# Dispersion coefficient of a CH₄–N₂ model pair: combination rule and bounds

## Problem

Molecule A has the electron count of CH₄, which is 6 + 4 = 10, and molecule B that of N₂, which is 7 + 7 = 14. Their response data are assumed parameters of a model pair, so every coefficient below belongs to the model and not to the real gases.

| Quantity | A (CH₄ model) | B (N₂ model) |
|---|---|---|
| static mean polarizability volume $\alpha$, assumed | 2.5 Å³ | 1.7 Å³ |
| like-pair coefficient $C_6$, assumed | 80 eV Å⁶ | 45 eV Å⁶ |
| total electron number $N$ | 10 | 14 |

I want five things:

1. the one-pole (London) estimate of $C_{AB}$, and the leading dispersion energy at a separation of 0.8 nm;
2. an upper bound on $C_{AB}$ from the two like-pair coefficients;
3. a check of each like-pair coefficient against the bound set by its electron number;
4. an upper bound on $C_{AB}$ from polarizabilities and electron numbers;
5. a second model with the same $\alpha$ and $C_6$ for each molecule, to find out whether these data fix $C_{AB}$.

## Conventions and premises

I write the leading dispersion energy as $E=-C_{AB}/R^6$, with $C_{AB}>0$ for attraction. Polarizabilities are volumes, that is, the SI polarizability divided by $4\pi\varepsilon_0$. I use the energy variable $W=\hbar\omega$, and $\alpha(iW)$ is the mean polarizability at imaginary frequency. A bare $\alpha$ denotes its static value.

The nuclei are clamped, the electrons are nonrelativistic with local potentials, and each molecule is in a nondegenerate ground state. The charge clouds do not overlap, retardation is left out, and the two orientations are averaged independently. Under these premises the Casimir–Polder formula reads

$$C_{AB}=\frac{3}{\pi}\int_0^\infty \alpha_A(iW)\,\alpha_B(iW)\,dW .$$

The units are Å³ · Å³ · eV = eV Å⁶, as they should be.

## Solution

### 1. The one-pole estimate

I give each molecule a single excitation energy $w$:

$$\alpha_X(iW)=\frac{\alpha_X}{1+W^2/w_X^2},\qquad X=A,B.$$

For $w_A\neq w_B$, partial fractions give

$$\int_0^\infty\frac{dW}{(1+W^2/w_A^2)(1+W^2/w_B^2)}
=\frac{w_A^2w_B^2}{w_B^2-w_A^2}\,\frac{\pi}{2}\left(\frac1{w_A}-\frac1{w_B}\right)
=\frac{\pi}{2}\,\frac{w_Aw_B}{w_A+w_B}.$$

The case $w_A=w_B$ follows by continuity. Therefore

$$C_{AB}=\frac32\,\alpha_A\alpha_B\,\frac{w_Aw_B}{w_A+w_B},\qquad
C_{AA}=\frac34\,\alpha_A^2w_A .$$

The second relation fixes the pole from the data, $w_A=4C_{AA}/(3\alpha_A^2)$, and the same holds for B. I substitute both poles into the first relation:

$$C_{AB}=\frac{2\,C_{AA}C_{BB}}{\dfrac{\alpha_B}{\alpha_A}C_{AA}+\dfrac{\alpha_A}{\alpha_B}C_{BB}} .$$

This is the London combination rule. The polarizabilities enter as a ratio, so their unit cancels and the result has the unit of $C_6$.

For the data in the table the pole energies are

- $w_A$ = 4 × 80 eV Å⁶ / [3 × (2.5 Å³)²] = 17.07 eV,
- $w_B$ = 4 × 45 eV Å⁶ / [3 × (1.7 Å³)²] = 20.76 eV.

The two terms in the denominator of the rule are

- $(\alpha_B/\alpha_A)C_{AA}$ = 54.40 eV Å⁶,
- $(\alpha_A/\alpha_B)C_{BB}$ = 66.18 eV Å⁶.

The numerator is 2 × 80 × 45 eV² Å¹², so

**$C_{AB}^{\rm London}$ = 59.71 eV Å⁶.**

In atomic units this is 99.93 $E_h a_0^6$. At $R$ = 0.8 nm = 8 Å the leading dispersion energy is

$$E=-\frac{C_{AB}^{\rm London}}{R^6},$$

which gives $E$ = −0.228 meV.

### 2. The bound from the like-pair coefficients

Here I drop the one-pole form. The functions $\alpha_A(iW)$ and $\alpha_B(iW)$ are real, and step 3 shows that each lies between zero and a square-integrable function. The Cauchy–Schwarz inequality then applies to the Casimir–Polder integral:

$$C_{AB}\le\left[\frac3\pi\int_0^\infty\alpha_A^2(iW)\,dW\right]^{1/2}\left[\frac3\pi\int_0^\infty\alpha_B^2(iW)\,dW\right]^{1/2}
=\sqrt{C_{AA}C_{BB}} .$$

Numerically,

**$C_{AB}\le$ 60.00 eV Å⁶.**

The London value must respect this, because its model polarizabilities are real and square-integrable too. The one-pole formulas give the ratio directly:

$$\frac{C_{AB}^{\rm London}}{\sqrt{C_{AA}C_{BB}}}=\frac{2\sqrt{w_Aw_B}}{w_A+w_B}\le1 ,$$

with equality for $w_A=w_B$. With the pole energies found above, the London value lies 0.48 percent below the bound.

### 3. The bound from the electron number

I now write the polarizability as a sum over excited states $n$ with excitation energies $W_n>0$, where the sum includes an integral over the continuum:

$$\alpha(iW)=\kappa\sum_n\frac{f_n}{W_n^2+W^2},\qquad
\kappa=\frac{e^2\hbar^2}{4\pi\varepsilon_0m_e}=E_h^2a_0^3 .$$

The constant is $\kappa$ = 109.72 eV² Å³. The $f_n$ are orientation-averaged dipole oscillator strengths. They are nonnegative because the molecule is in its ground state, and the Thomas–Reiche–Kuhn sum rule gives $\sum_nf_n=N$, with all electrons counted.

I define weights $g_n=\kappa f_n/(\alpha W_n^2)$. The static limit of the sum gives

$$\sum_ng_n=1,$$

and the sum rule gives

$$\sum_ng_nW_n^2=\frac{\kappa N}{\alpha}\equiv\Omega^2 .$$

In terms of these weights,

$$\alpha(iW)=\alpha\sum_ng_n\,\varphi(W_n^2),\qquad \varphi(u)=\frac{u}{u+W^2}.$$

The function $\varphi$ is concave for $u\ge0$, since

$$\varphi''(u)=-\frac{2W^2}{(u+W^2)^3}\le0 .$$

Jensen's inequality therefore moves the average inside $\varphi$:

$$0\le\alpha(iW)\le\alpha\,\varphi(\Omega^2)=\frac{\alpha}{1+W^2/\Omega^2}.$$

The true polarizability does not exceed this one-pole function at any imaginary frequency. That function is square-integrable, which supplies the premise of step 2. Putting it into the Casimir–Polder integral with the like-pair result of step 1 gives

$$C_{AA}\le\frac34\,\alpha_A^2\,\Omega_A=\frac34\sqrt{\kappa N_A\alpha_A^3}.$$

This is the Slater–Kirkwood bound. In atomic units $\kappa=1$, and it becomes $C_{AA}\le\frac34N_A^{1/2}\alpha_A^{3/2}$. The units also close: $(\mathrm{eV^2\,Å^3\cdot Å^9})^{1/2}=\mathrm{eV\,Å^6}$.

| Quantity | A | B |
|---|---|---|
| $\Omega$ | 20.95 eV | 30.06 eV |
| upper bound on $C_6$ | 98.20 eV Å⁶ | 65.16 eV Å⁶ |
| assumed $C_6$ | 80 eV Å⁶ | 45 eV Å⁶ |

Both assumed coefficients pass. The same test can be read as an electron count. A one-pole polarizability with pole $w$ has total oscillator strength

$$N_{\rm eff}=\frac{\alpha w^2}{\kappa}=\frac{16\,C_6^2}{9\,\kappa\,\alpha^3},$$

and the bound is equivalent to $N_{\rm eff}\le N$. I find $N_{\rm eff}$ = 6.64 for A and 6.68 for B. Both are smaller than the electron numbers, so the one-pole functions of step 1 match $\alpha$ and $C_6$ but do not satisfy the sum rule.

### 4. A bound on the mixed coefficient without like-pair data

The inequality for $\alpha(iW)$ holds for each molecule separately, and both functions are nonnegative. I can multiply the two inequalities and integrate with the result of step 1:

$$C_{AB}\le\frac32\,\alpha_A\alpha_B\,\frac{\Omega_A\Omega_B}{\Omega_A+\Omega_B}.$$

This gives

**$C_{AB}\le$ 78.70 eV Å⁶.**

For this pair it is weaker than the Cauchy–Schwarz bound.

The London estimate is compared with the two upper bounds on $C_{AB}$ as $C_{BB}$ varies, with $C_{AA}$ = 80 eV Å⁶, $\alpha_A$ = 2.5 Å³, $\alpha_B$ = 1.7 Å³, $N_A$ = 10 and $N_B$ = 14 held fixed. The London curve touches the Cauchy–Schwarz bound at $C_{BB}$ = 37.0 eV Å⁶, where the two pole energies are equal, and lies below it on either side. Over the plotted range the Cauchy–Schwarz bound stays below the bound from polarizabilities and electron numbers, which does not depend on $C_{BB}$.

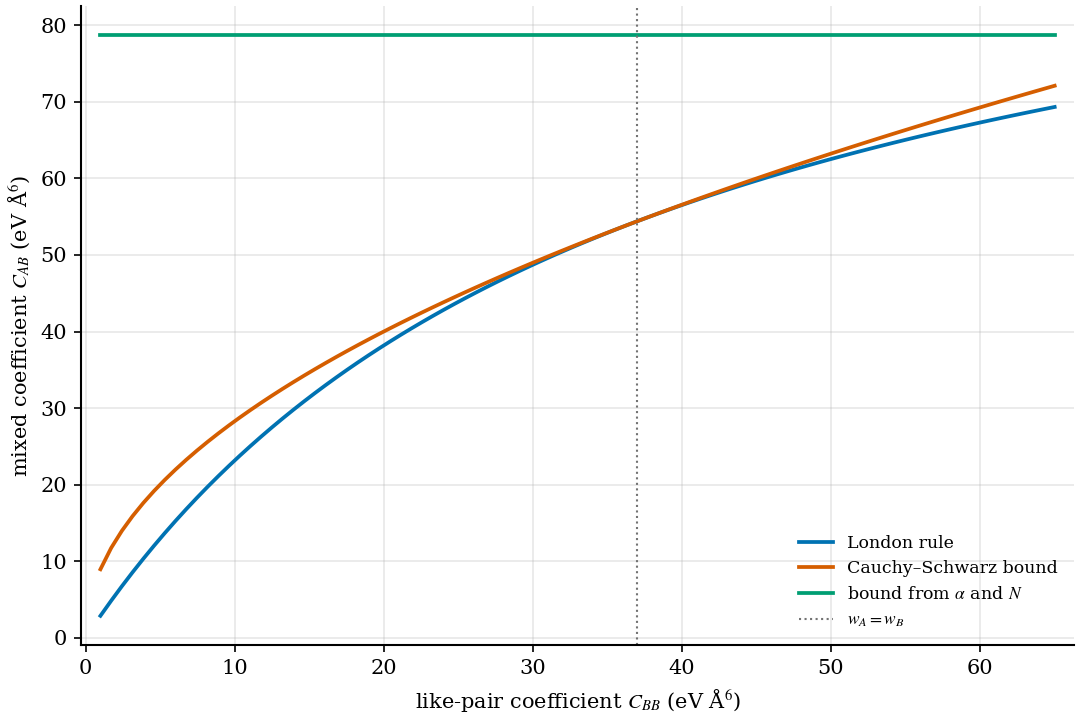

### 5. Do $\alpha$ and $C_6$ fix the mixed coefficient?

I replace each one-pole function by a two-pole function that keeps $\alpha$ and $C_6$ and also satisfies the sum rule. The upper pole sits at an assumed energy $U$ = 150 eV in both molecules and carries a fraction $s$ of the oscillator strength. The static polarizability and the sum rule then fix the other parameters:

$$\alpha_2=\frac{s\kappa N}{U^2},\qquad \alpha_1=\alpha-\alpha_2,\qquad w_1^2=\frac{(1-s)\kappa N}{\alpha_1}.$$

The Casimir–Polder integral is linear in each polarizability, so every pair of poles contributes one term of the form found in step 1. With $w_2=U$,

$$C_{XY}=\frac32\sum_{k=1}^{2}\sum_{l=1}^{2}\alpha_k^{X}\alpha_l^{Y}\,\frac{w_k^{X}w_l^{Y}}{w_k^{X}+w_l^{Y}} .$$

For $X=Y$ I require the assumed like-pair coefficient and solve for $s$ numerically.

| Parameter | A | B |
|---|---|---|
| $s$ | 0.3557 | 0.5668 |
| $\alpha_1$ | 2.483 Å³ | 1.661 Å³ |
| $\alpha_2$ | 0.0173 Å³ | 0.0387 Å³ |
| $w_1$ | 16.87 eV | 20.01 eV |

The double sum for $X=A$, $Y=B$ then gives

**$C_{AB}^{\rm two\text{-}pole}$ = 59.66 eV Å⁶.**

Relative to the London value this is a change of −0.081 percent. Two models with identical $\alpha$ and $C_6$ for each molecule thus have different mixed coefficients, so these four data do not determine $C_{AB}$. The two-pole pair has positive oscillator strengths and the full electron number, and its coefficient lies below the London value. Hence positive oscillator strengths, the sum rule and the given $\alpha$ and $C_6$ do not suffice to make the London value a lower bound.

## Results

| Quantity for the model pair | Value in eV Å⁶ |
|---|---|
| two-pole model | 59.66 |
| London combination rule | 59.71 |
| Cauchy–Schwarz upper bound | 60.00 |
| upper bound from $\alpha$ and $N$ | 78.70 |

At 0.8 nm the Cauchy–Schwarz bound limits the magnitude of the leading dispersion energy to 0.229 meV, whatever the shapes of the two polarizability functions, provided that they reproduce the assumed like-pair coefficients.